# How far can a bond tilt before its δ term is needed?

The next calculation should vary the bond length. The aim is to learn when a two-term formula can replace the full coupling $h$ between the $d_{z^2}$ orbitals of two atoms. For a bond at angle $\theta$ to the z axis, the full two-centre result is

$$h=\tfrac14V_\sigma(3\cos^2\theta-1)^2+3V_\pi\cos^2\theta\sin^2\theta+\tfrac34V_\delta\sin^4\theta ,$$

where each $V$ is the coupling in one channel of the bond. The simple formula drops $V_\delta$. The atoms A and B are models, with one Gaussian d function each and Coulomb attraction to both centres.

**What we have at 3.5 bohr**

Follow the blue dashed curve from the left in each panel until it leaves the shaded band. Both exits lie close to 45°, so for these two bonds the simple formula holds to 10 % from 0° to about 45°.

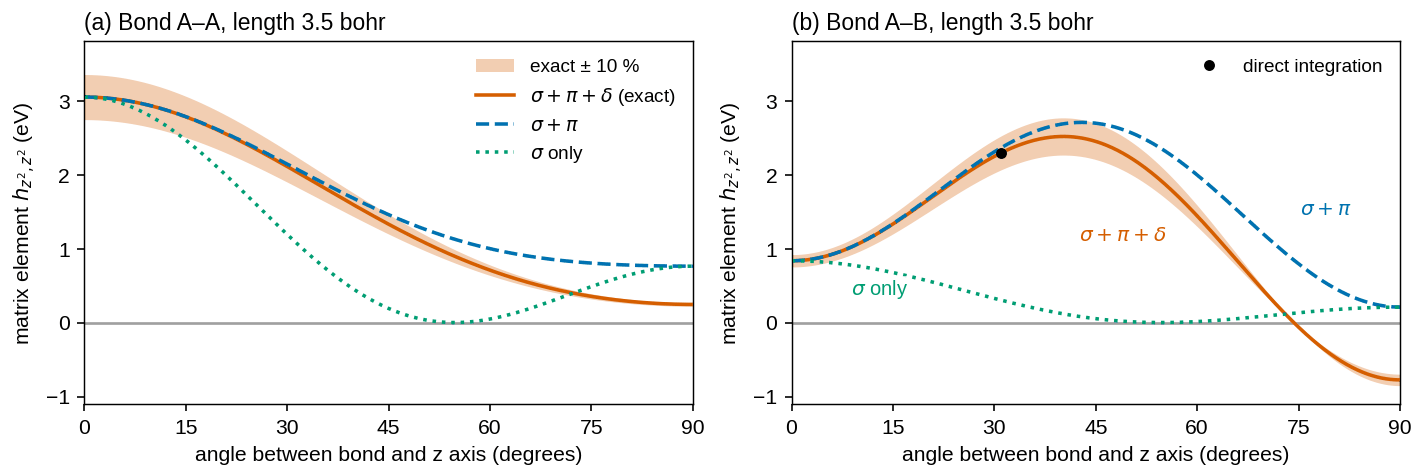

The right edge of each panel explains the limit. The blue–orange gap is the missing δ term. It grows as $\sin^4\theta$, so at 45° it is a quarter of its size at 90°. In (b) the gap at 90° is about 1.0 eV, which leaves 0.25 eV at 45°, where the orange curve stands near 2.5 eV: an error of 10 %. The same reading in (a) starts from a smaller gap and a lower curve, and gives nearly the same percentage.

The σ couplings, read at 0°, differ greatly between the panels. This hardly matters at 45°, where $V_\sigma$ has weight 1/16 and $V_\pi$ has 3/4. The limit is therefore set mainly by $|V_\delta|/V_\pi$. That ratio can change with distance, and one bond length cannot show how.

**What to calculate**

1. Take both pairs at 3.0, 4.0 and 5.0 bohr.
2. At each length, integrate $h$ directly at 0°, 45° and 90°. These three values fix $V_\sigma$, $V_\pi$ and $V_\delta$, and so the whole curve.
3. Find the error of the simple formula at 45°:
$$\frac{|h(0°)/4-h(90°)|}{4\,|h(45°)|}.$$
4. From the whole curve, record the first angle at which the error passes 10 %.
5. Add one direct integration at 60° as a check. The black dot in (b) sits where blue and orange almost meet, so it tests the δ term only weakly. At 60° the gap is 9/16 of its value at 90°.

**How to decide**

If the first exit stays near 45° at every length, use that single limit for these pairs over the lengths tested. If it moves, tabulate it against length. Beyond the limit, keep the δ term: at the far right of (b), leaving it out gives even the sign of the coupling wrong.